# Energy-transfer versus chaperon recombination

Two atoms A that approach from far apart have positive energy of relative motion, so they cannot form a bound molecule A$_2$ unless energy is removed. Here a third body M removes it, in one of two orders of events. In the **energy-transfer** path the atoms meet first, and M strikes the pair before it separates. In the **chaperon** path M first binds one atom, and the second atom then displaces it. We derive the rate coefficient of each path and then the coefficient observed when both run together. At each **Predict**, write down an answer before reading on.

## 1. Premises and conventions

1. The gas is an ideal, homogeneous mixture at a fixed temperature $T$, with Maxwell velocities. There are no walls, no condensation and no radiation, and each step obeys mass action.
2. M is in large excess, so its concentration $[\mathrm M]$ is constant. M may be A$_2$ itself, since the molecules formed are then few beside those already present.
3. A stabilised A$_2$ does not dissociate again.
4. Collisions are strong: M either stabilises an unbound pair A$_2^*$ or leaves it unchanged. The stabilisation coefficient $k_s$ is the same for every state of the pair.
5. The pairs A$_2^*$ are few beside the atoms, and their populations adjust much faster than the atom concentration changes.
6. An atom binds at most one M, forming the complex AM.

Concentrations are number densities. Write $a=[\mathrm A]$ for free atoms, $c=[\mathrm{AM}]$ for complexes, and $n=a+c$ for all atoms not yet recombined. The rate of a step is the number of events per unit volume and time, written as a coefficient times the product of the reactant concentrations. Each recombination consumes two atoms, so we define the observed coefficient by

$$\frac{dn}{dt}=-2k_{\mathrm{obs}}\,n^2 .\tag{1}$$

Where a bimolecular coefficient is needed explicitly, we let the partners react with a constant probability $p$ whenever they come within a distance $d$. A particle with relative speed $u$ sweeps out a volume $\pi d^2u$ per unit time. Averaging over the Maxwell distribution for reduced mass $\mu$ gives, for unlike partners,

$$k=p\,\pi d^2\,\bar u,\qquad \bar u=\sqrt{\frac{8k_BT}{\pi\mu}} .\tag{2}$$

> **Predict.** How does Eq. (2) change when the two partners are of the same species?

It acquires a factor $1/2$. A large number $N$ of like particles forms $N^2/2$ pairs, whereas $N$ particles of one kind and $N'$ of another form $NN'$ pairs. In both cases $k\propto T^{1/2}$.

## 2. The energy-transfer path

The steps are

$$\mathrm{A+A\rightleftharpoons A_2^*},\qquad \mathrm{A_2^*+M\to A_2+M}.$$

Label the states of the unbound pair by $i$. State $i$ has concentration $n_i^*$, is formed at the rate $\alpha_ia^2$, and falls apart with lifetime $\tau_i$. It is stabilised at the frequency $\omega=k_s[\mathrm M]$. Premise 4 removes transitions between the unbound states, so the master equation is

$$\frac{dn_i^*}{dt}=\alpha_ia^2-\left(\frac1{\tau_i}+\omega\right)n_i^* .\tag{3}$$

> **Predict.** A pair has just been formed in state $i$. What is the probability that it is stabilised before it falls apart?

The pair survives to time $t$ with probability $e^{-(1/\tau_i+\omega)t}$, and it is stabilised in the next interval $dt$ with probability $\omega\,dt$. Integrating the product over all times gives

$$h(\tau_i)=\frac{\omega}{1/\tau_i+\omega}=\frac{\omega\tau_i}{1+\omega\tau_i}.$$

The same factor follows from Eq. (3). By premise 5 we set its left side to zero, which gives $n_i^*=\alpha_i\tau_ia^2/(1+\omega\tau_i)$. Stable molecules form at the rate $\omega\sum_in_i^*$, which we write as $k_{\mathrm{ET}}a^2$. Hence

$$k_{\mathrm{ET}}=\sum_i\alpha_i\,\frac{\omega\tau_i}{1+\omega\tau_i}.\tag{4}$$

Three quantities summarise the states:

$$k_a=\sum_i\alpha_i,\qquad K^*=\sum_i\alpha_i\tau_i,\qquad \tau^*=\frac{K^*}{k_a}.$$

Here $k_a$ is the total coefficient for forming pairs, and $\tau^*$ is their lifetime averaged with the weights $\alpha_i/k_a$. At $\omega=0$ the steady populations add up to $K^*a^2$, so $K^*$ is the equilibrium constant of $\mathrm{A+A\rightleftharpoons A_2^*}$.

If all states have the same lifetime $\tau^*$, the factor $h$ comes out of the sum, and $k_a\tau^*=K^*$ gives

$$\boxed{k_{\mathrm{ET}}=\frac{K^*k_s[\mathrm M]}{1+k_s[\mathrm M]\,\tau^*}}\tag{5}$$

For $k_s[\mathrm M]\tau^*\ll1$ this becomes $K^*k_s[\mathrm M]$: the pairs are in equilibrium with the atoms, and stabilisation limits the rate. For $k_s[\mathrm M]\tau^*\gg1$ it tends to $k_a$: each pair formed is stabilised. The coefficient reaches $k_a/2$ at $[\mathrm M]=1/(k_s\tau^*)$.

> **Predict.** Let the lifetimes differ, with $K^*$ and $k_a$ unchanged. Does the sum (4) lie above or below Eq. (5)?

It lies below, or coincides with it. The second derivative $h''(\tau)=-2\omega^2/(1+\omega\tau)^3$ is negative, so $h$ is concave. Jensen's inequality says that the mean of a concave function does not exceed its value at the mean argument, and therefore

$$\sum_i\alpha_ih(\tau_i)\le k_a\,h(\tau^*).$$

The right side is Eq. (5). The two sides share the limits $K^*\omega$ at small $\omega$ and $k_a$ at large $\omega$. From here on we adopt the single-lifetime form (5).

## 3. A model for the unbound pair

Let two atoms count as A$_2^*$ while their separation is less than a radius $r_c$, and let them cross this sphere on a straight line at constant speed. Let a fixed fraction $g$ of the encounters be capable of stabilisation. Each class of speed $u$ and impact parameter $b$ is then one state $i$, and we take its crossing time as its lifetime.

> **Predict.** Faster atoms meet more often but separate sooner. Does $K^*$ rise or fall with temperature?

It does neither. At speed $u$, the ring between $b$ and $b+db$ contributes $(g/2)\,u\,2\pi b\,db$ to the formation coefficient, with the factor $1/2$ for like atoms. The crossing time is $2\sqrt{r_c^2-b^2}/u$. The speed cancels in the product, so the thermal average leaves

$$K^*=\frac g2\int_0^{r_c}2\sqrt{r_c^2-b^2}\;2\pi b\,db=\frac{2\pi}{3}\,g\,r_c^3 .\tag{6}$$

Summing the formation coefficients without the crossing time, and writing $\bar u_{\mathrm{AA}}$ for the mean relative speed of two atoms, gives

$$k_a=\frac g2\,\pi r_c^2\,\bar u_{\mathrm{AA}},\qquad \tau^*=\frac{K^*}{k_a}=\frac{4r_c}{3\bar u_{\mathrm{AA}}}.\tag{7}$$

Thus $\tau^*\propto T^{-1/2}$, while $k_s\propto T^{1/2}$ by Eq. (2). Their product is independent of temperature. In this model Eq. (5) therefore gives $k_{\mathrm{ET}}\propto T^{1/2}$ at any fixed $[\mathrm M]$.

## 4. The chaperon path

The complex forms at the rate $k_f[\mathrm M]a$ and breaks up at the rate $k_rc$:

$$\mathrm{A+M\rightleftharpoons AM}.$$

Binding A to M also requires a collision that removes energy, so $k_f$ and $k_r$ may themselves depend on $[\mathrm M]$. Detailed balance fixes their ratio as the equilibrium constant, a function of temperature:

$$\frac{k_f}{k_r}=K_{\mathrm{AM}}\equiv K .$$

The complex can recombine with a free atom or with another complex:

$$\mathrm{AM+A\xrightarrow{\;k_2\;}A_2+M},\qquad \mathrm{AM+AM\xrightarrow{\;k_3\;}A_2+2M}.$$

In these steps the departing M carries off energy. We take them to be elementary, so $k_2$ and $k_3$ do not depend on $[\mathrm M]$.

> **Predict.** Suppose that the complex is in equilibrium and holds a small fraction of the atoms. What is the order of the chaperon rate in $[\mathrm M]$?

It is first order. Equilibrium gives $c=K[\mathrm M]a$, so the step AM + A runs at the rate $k_2K[\mathrm M]a^2$. The step AM + AM is of second order in $K[\mathrm M]$ and drops out as $K[\mathrm M]\to0$. In the same limit $a\to n$, and the chaperon coefficient is

$$\boxed{k_{\mathrm C}=K\,k_2\,[\mathrm M]\qquad(K[\mathrm M]\to0)}\tag{8}$$

At low density both paths thus have a rate proportional to $[\mathrm M]n^2$, and the reaction order cannot tell them apart. To compare their temperature dependences we need $K$.

## 5. The equilibrium constant of the complex

Treat A and M as classical particles with a central potential $V(r)$. Their internal states are taken to be the same in the complex as when they are apart, so the internal partition functions cancel. With relative momentum $\mathbf q$ and reduced mass $\mu$, the energy of relative motion is $E=q^2/2\mu+V(r)$. We count a pair as AM when $E<0$, and as free otherwise.

In an ideal mixture, $K$ is the partition function per unit volume of AM divided by those of A and M. The translation of two free particles separates into centre-of-mass motion and relative motion. The centre-of-mass factor cancels against that of the complex, and Planck's constant cancels as well, leaving

$$K=\frac{1}{(2\pi\mu k_BT)^{3/2}}\int_{E<0}e^{-E/k_BT}\,d^3r\,d^3q .$$

Choose a square well: $V$ is infinite for $r<r_1$, equals $-\varepsilon$ for $r_1<r<r_2$, and vanishes beyond $r_2$. Define the volume of the well and its reduced depth,

$$v=\frac{4\pi}{3}\left(r_2^3-r_1^3\right),\qquad x=\frac{\varepsilon}{k_BT}.$$

> **Predict.** A first guess is $K=ve^x$, the volume times the Boltzmann factor. Is this too large or too small?

It is too large, because it includes pairs inside the well whose kinetic energy exceeds $\varepsilon$, and those are not bound. To remove them, put $z=q^2/(2\mu k_BT)$. The normalised Maxwell weight becomes $(2/\sqrt\pi)\,z^{1/2}e^{-z}dz$, and the condition $E<0$ becomes $z<x$. The position integral gives $v$, so

$$K=v\,e^x\,\frac{2}{\sqrt\pi}\int_0^xz^{1/2}e^{-z}\,dz .$$

Integration by parts, followed by the substitution $z=w^2$, gives

$$\int_0^xz^{1/2}e^{-z}dz=-\sqrt x\,e^{-x}+\int_0^{\sqrt x}e^{-w^2}dw=-\sqrt x\,e^{-x}+\frac{\sqrt\pi}{2}\operatorname{erf}\sqrt x .$$

Therefore

$$K=vF(x),\qquad F(x)=e^x\operatorname{erf}\sqrt x-2\sqrt{x/\pi}.\tag{9}$$

For a deep well, $x\gg1$, the product $F(x)e^{-x}$ tends to 1, so $K$ grows on cooling as $v\,e^{\varepsilon/k_BT}$.

When we differentiate $F$, the derivative of the error function contributes $1/\sqrt{\pi x}$, which cancels the derivative of the last term. What remains is

$$F'(x)=e^x\operatorname{erf}\sqrt x=F(x)+2\sqrt{x/\pi}.\tag{10}$$

Hence $F$ rises monotonically from $F(0)=0$ without bound, and $F'/F>1$ for $x>0$.

## 6. Both paths, with depletion of free atoms

When $K[\mathrm M]$ is no longer small, a sizeable share of the atoms is held in complexes, and $a$ differs from $n$. We therefore return to the full rate equations:

$$\frac{da}{dt}=-k_f[\mathrm M]a+k_rc-2k_{\mathrm{ET}}a^2-k_2ac ,$$

$$\frac{dc}{dt}=k_f[\mathrm M]a-k_rc-k_2ac-2k_3c^2 .$$

Energy transfer removes two free atoms, the step AM + A removes one atom and one complex, and the step AM + AM removes two complexes.

> **Predict.** Which combination of $a$ and $c$ obeys an equation that contains neither $k_f$ nor $k_r$?

Their sum does, because making or breaking a complex leaves the number of unrecombined atoms unchanged. Adding the two equations gives

$$\frac{dn}{dt}=-2\left(k_{\mathrm{ET}}a^2+k_2ac+k_3c^2\right).$$

Let $f=c/n$ be the bound fraction, so that $c=fn$ and $a=(1-f)n$. Then

$$\frac{dn}{dt}=-2\bar k(f)\,n^2,\qquad \bar k(f)=k_{\mathrm{ET}}(1-f)^2+k_2f(1-f)+k_3f^2 .\tag{11}$$

The weights $(1-f)^2$, $2f(1-f)$ and $f^2$ add up to 1. They are the probabilities that two atoms picked at random are both free, one free and one bound, or both bound. So $\bar k$ is a weighted mean of $k_{\mathrm{ET}}$, $k_2/2$ and $k_3$.

> **Predict.** Equation (11) has the form of Eq. (1) with a constant coefficient if $f$ stays constant. Which two rates must be compared to decide whether it does?

We must compare the rate at which the complex equilibrates with the rate at which recombination removes atoms. To see this, differentiate $f=c/n$:

$$\frac{df}{dt}=\frac1n\frac{dc}{dt}-\frac fn\frac{dn}{dt}=k_f[\mathrm M](1-f)-k_rf-n\left[k_2f(1-f)+2k_3f^2-2f\bar k\right].$$

The first two terms combine into $\lambda(f_{\mathrm{eq}}-f)$, where

$$y=K[\mathrm M],\qquad f_{\mathrm{eq}}=\frac{y}{1+y},\qquad \lambda=k_f[\mathrm M]+k_r=k_r(1+y).$$

Inserting $\bar k$ into the square bracket and taking out the common factor $f(1-f)$ leaves

$$(1-f)(k_2-2k_{\mathrm{ET}})+f(2k_3-k_2),$$

which is the derivative $\bar k'(f)$. The bound fraction therefore obeys

$$\frac{df}{dt}=\lambda\,(f_{\mathrm{eq}}-f)-n\,f(1-f)\,\bar k'(f).\tag{12}$$

The first term restores equilibrium in a time $1/\lambda$. The second shifts the mixture away from whichever form of the atom reacts faster.

To bound the second term, let $\kappa$ be the largest of $2k_{\mathrm{ET}}$, $k_2$ and $2k_3$. Neither difference in $\bar k'$ exceeds $\kappa$ in magnitude, so $|\bar k'|\le\kappa$. The weighted mean obeys $2\bar k\le\kappa$. With $n_0$ the initial value of $n$, we add a last premise, that of **fast pre-equilibrium**:

$$\eta=\frac{\kappa n_0}{\lambda}\ll1 .\tag{13}$$

This has two consequences. First, the fractional loss of atoms during the time $1/\lambda$ is at most $\eta$, so $f$ settles before $n$ has changed much. Second, where the two terms of Eq. (12) balance, $|f-f_{\mathrm{eq}}|\le\eta f(1-f)$, so the relative shifts of both $f$ and $1-f$ are at most $\eta$.

To leading order in $\eta$, and for times $t\gg1/\lambda$, we may thus put $f=y/(1+y)$ and $1-f=1/(1+y)$ in Eq. (11). Comparison with Eq. (1) gives the main result:

$$\boxed{k_{\mathrm{obs}}=\frac{k_{\mathrm{ET}}+k_2K[\mathrm M]+k_3K^2[\mathrm M]^2}{\left(1+K[\mathrm M]\right)^2}}\tag{14}$$

The denominator is squared because each of the three rates is proportional to $a^2$, and $a=n/(1+y)$. The term $k_{\mathrm{ET}}$ carries its own dependence on $[\mathrm M]$ through Eq. (5). Equation (14) rests on premises 1 to 6, the steps of Section 4 and condition (13); it does not use the models (2), (6) or (9).

> **Predict.** A detector responds to free atoms but not to complexes. Does the decay it records give $k_{\mathrm{obs}}$?

It gives a larger coefficient. Integrating Eq. (1) yields $1/n=1/n_0+2k_{\mathrm{obs}}t$. Substituting $n=(1+y)a$, and writing $a_0=n_0/(1+y)$, we find

$$\frac1a=\frac1{a_0}+2(1+y)\,k_{\mathrm{obs}}\,t .$$

The coefficient defined through free atoms is $(1+y)k_{\mathrm{obs}}$, with one power of $1+K[\mathrm M]$ in its denominator instead of two.

## 7. Telling the paths apart

### Low density

Expanding Eq. (14) to first order in $[\mathrm M]$, with Eq. (5) for $k_{\mathrm{ET}}$, gives

$$k_{\mathrm{obs}}\to k_0[\mathrm M],\qquad k_0=K^*k_s+Kk_2 .$$

The ratio of the chaperon term to the energy-transfer term is

$$\rho=\frac{Kk_2}{K^*k_s}=\frac{k_2}{k_s}\,\frac{v}{K^*}\,F(x).\tag{15}$$

With the models (2) and (6), the factor in front of $F$ is independent of temperature. Since $F$ rises monotonically from zero without bound, there is one value $x_c$ at which $\rho=1$. The chaperon path is the faster for $\varepsilon>x_ck_BT$, and energy transfer is the faster for $\varepsilon<x_ck_BT$.

### Higher density

Split Eq. (14) into the contributions of the two paths:

$$k_{\mathrm{obs}}=\frac{k_{\mathrm{ET}}}{(1+y)^2}+k_{\mathrm C},\qquad k_{\mathrm C}=\frac{k_2y+k_3y^2}{(1+y)^2}.$$

The second part reduces to Eq. (8) for small $y$.

> **Predict.** What is the limit of $k_{\mathrm{obs}}$ as $[\mathrm M]\to\infty$? Can adding M ever slow the chaperon path?

Because $k_{\mathrm{ET}}$ cannot exceed $k_a$, the first part vanishes in this limit, and $k_{\mathrm{obs}}\to k_3$. The atoms are then held in complexes, and the limit is set by AM + AM instead of by $k_a$. For the second question, differentiate:

$$\frac{dk_{\mathrm C}}{dy}=\frac{(k_2+2k_3y)(1+y)-2(k_2y+k_3y^2)}{(1+y)^3}=\frac{k_2+(2k_3-k_2)y}{(1+y)^3}.$$

If $k_2\le2k_3$, the coefficient rises monotonically. If $k_2>2k_3$, it passes through a maximum at

$$y_{\max}=\frac{k_2}{k_2-2k_3},\qquad k_{\mathrm C,\max}=\frac{k_2^2}{4(k_2-k_3)} .$$

Beyond that point, adding M replaces the faster encounters AM + A by the slower encounters AM + AM. The local order of the chaperon path in $[\mathrm M]$ is

$$s=\frac{d\ln k_{\mathrm C}}{d\ln y}=\frac{k_2+(2k_3-k_2)y}{(1+y)(k_2+k_3y)},\tag{16}$$

which equals 1 at $y=0$ and vanishes at the maximum.

### Temperature

Define the apparent activation energy of a coefficient $k$ as $E_{\mathrm{app}}=k_BT^2\,\partial\ln k/\partial T$ at fixed number density $[\mathrm M]$. For $k_{\mathrm{ET}}\propto T^{1/2}$ it equals $k_BT/2$.

> **Predict.** None of the steps in our model has an energy barrier to recombination. What is the sign of the apparent activation energy of the chaperon path at low density?

For a deep well it is negative, since heating breaks up the complexes. By Eq. (2), $k_2$ and $k_3$ share the factor $T^{1/2}$, which contributes $k_BT/2$. The remaining temperature dependence enters through $y$. From Eq. (9) and $dx/dT=-x/T$,

$$k_BT^2\,\frac{\partial\ln y}{\partial T}=-\varepsilon\,\frac{F'(x)}{F(x)} .$$

The chain rule with Eq. (16) then gives the apparent activation energy of $k_{\mathrm C}$:

$$E_{\mathrm C}=\frac{k_BT}{2}-s\,\varepsilon\,\frac{F'(x)}{F(x)} .\tag{17}$$

At low density $s=1$, and $F'/F>1$ makes $E_{\mathrm C}$ negative whenever $\varepsilon\ge k_BT/2$. For a deep well it approaches $k_BT/2-\varepsilon$. The same factor $s$ gives the order in $[\mathrm M]$ and multiplies the well depth.

## 8. Numerical illustration: a model of I + I + I$_2$

Take A = I, M = I$_2$ and AM = I$_3$, with the atomic mass $m$ = 126.9 amu. All the other molecular parameters are assumed, so the results belong to the model and are not measured properties of iodine.

- The assumed well of the complex has depth $\varepsilon$ = 0.2 eV and radii $r_1$ = 3.5 Å and $r_2$ = 4.0 Å.
- The unbound pair has an assumed radius $r_c$ = 5 Å and an assumed fraction $g$ = 0.1.
- The coefficients $k_s$, $k_2$ and $k_3$ follow from Eq. (2) with the same assumed $d$ = 5 Å and $p$ = 0.2.
- The complex forms with $k_f=k_t[\mathrm M]$, where $k_t$ = 1.0 × 10⁻³² cm$^6$ s$^{-1}$ is assumed at all temperatures.

The reduced masses are $m/2$ for I + I, $m$ for I$_2^*$ + I$_2$, $3m/4$ for I$_3$ + I, and $3m/2$ for I$_3$ + I$_3$. With the factor $1/2$ for like partners, Eq. (2) gives

$$\frac{k_2}{k_s}=\frac{2}{\sqrt3},\qquad \frac{k_3}{k_2}=\frac{1}{2\sqrt2}.$$

Thus $k_2>2k_3$, and $k_{\mathrm C}$ has its maximum at $y_{\max}=2+\sqrt2$.

The two volumes are $K^*$ = 2.62 × 10⁻²³ cm$^3$ and $v$ = 8.85 × 10⁻²³ cm$^3$. At 300 K we find $\tau^*$ = 2.11 ps, $k_s$ = 3.51 × 10⁻¹¹ cm$^3$ s$^{-1}$ and $k_2$ = 4.06 × 10⁻¹¹ cm$^3$ s$^{-1}$.

> **Predict.** The reduced depth $x$ falls from 7.74 at 300 K to 4.64 at 500 K. Use Eq. (15) with $F\approx e^x$ to estimate whether energy transfer overtakes the chaperon path in this range.

It does not. Equations (6), (9), (15) and (17) give, in the low-density limit:

| $T$ (K) | $K$ (cm$^3$) | $K^*k_s$ (cm$^6$ s$^{-1}$) | $Kk_2$ (cm$^6$ s$^{-1}$) | $\rho$ | $E_{\mathrm C}$ (meV) |
|---|---|---|---|---|---|
| 300 | 2.02 × 10⁻¹⁹ | 9.20 × 10⁻³⁴ | 8.21 × 10⁻³⁰ | 8920 | −187 |
| 400 | 2.90 × 10⁻²⁰ | 1.06 × 10⁻³³ | 1.36 × 10⁻³⁰ | 1280 | −184 |
| 500 | 8.94 × 10⁻²¹ | 1.19 × 10⁻³³ | 4.68 × 10⁻³¹ | 394 | −183 |

Across this range the chaperon term falls by a factor of 17.5, while the energy-transfer term rises by a factor of 1.29. Solving $\rho=1$ gives $x_c$ = 0.433. For energy transfer to be the faster path at 300 K, the well would have to be shallower than 11.2 meV.

Now take $[\mathrm M]$ = 1.0 × 10¹⁶ cm$^{-3}$ and $n_0$ = 1.0 × 10¹¹ cm$^{-3}$. Here $\kappa=k_2$ and $\lambda=k_t[\mathrm M](1+y)/K$. The values of $\eta$ at the three temperatures are 0.0082, 0.0014 and 4.7 × 10⁻⁴, so condition (13) holds. Equation (14) gives $k_{\mathrm{obs}}$ = 8.18 × 10⁻¹⁴ cm$^3$ s$^{-1}$ at 300 K and 4.70 × 10⁻¹⁵ cm$^3$ s$^{-1}$ at 500 K.

Finally, raise the density at 500 K. This increases $\lambda$ while $\kappa$ remains $k_2$, so $\eta$ becomes smaller still.

> **Predict.** Which bends the plot of $k_{\mathrm{obs}}$ against $[\mathrm M]$ first: the fall-off of energy transfer, governed by $k_s\tau^*[\mathrm M]$, or depletion, governed by $K[\mathrm M]$?

Depletion does, because $K$ is 121 times as large as $k_s\tau^*$ at this temperature. Equations (14), (16) and (17) give:

| $[\mathrm M]$ (cm$^{-3}$) | $y$ | $k_{\mathrm{obs}}$ (cm$^3$ s$^{-1}$) | $k_{\mathrm{obs}}/(k_0[\mathrm M])$ | $s$ | $E_{\mathrm C}$ (meV) |
|---|---|---|---|---|---|
| 1.0 × 10¹⁸ | 0.00894 | 4.63 × 10⁻¹³ | 0.985 | 0.985 | −180 |
| 1.0 × 10¹⁹ | 0.0894 | 4.08 × 10⁻¹² | 0.869 | 0.866 | −156 |
| 3.0 × 10¹⁹ | 0.268 | 9.59 × 10⁻¹² | 0.680 | 0.664 | −114 |

At the highest density, $k_s\tau^*[\mathrm M]$ is 0.0022, so energy transfer is still in its low-density regime, and it supplies 0.23 % of the recombination events. The complexes hold 21.2 % of the unrecombined atoms, and the model's observed coefficient lies 32.0 % below the third-order extrapolation $k_0[\mathrm M]$.

Compared with this extrapolation, the model's $k_{\mathrm{obs}}$ from Eq. (14), plotted against $[\mathrm M]$ at 500 K, falls ever further behind and levels off near $k_3$ = 1.85 × 10⁻¹¹ cm$^3$ s$^{-1}$. The vertical line marks $y=1$, at $[\mathrm M]$ = 1.12 × 10²⁰ cm$^{-3}$, where half of the unrecombined atoms are held in complexes. Although $k_{\mathrm{ET}}$ stays nearly proportional to $[\mathrm M]$ over the whole range, depletion of the free atoms makes its contribution $k_{\mathrm{ET}}/(1+y)^2$ pass through a maximum close to this line.

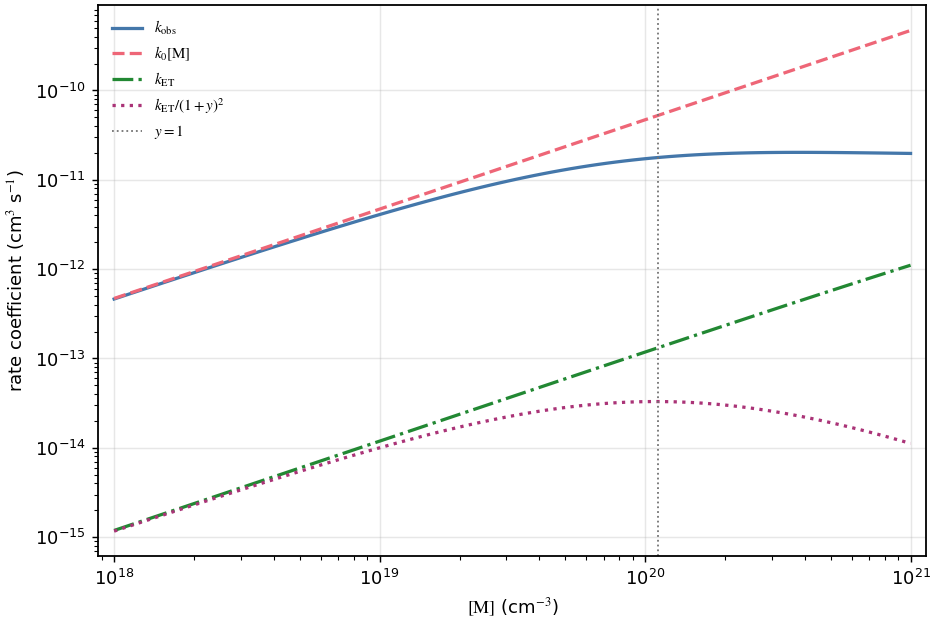

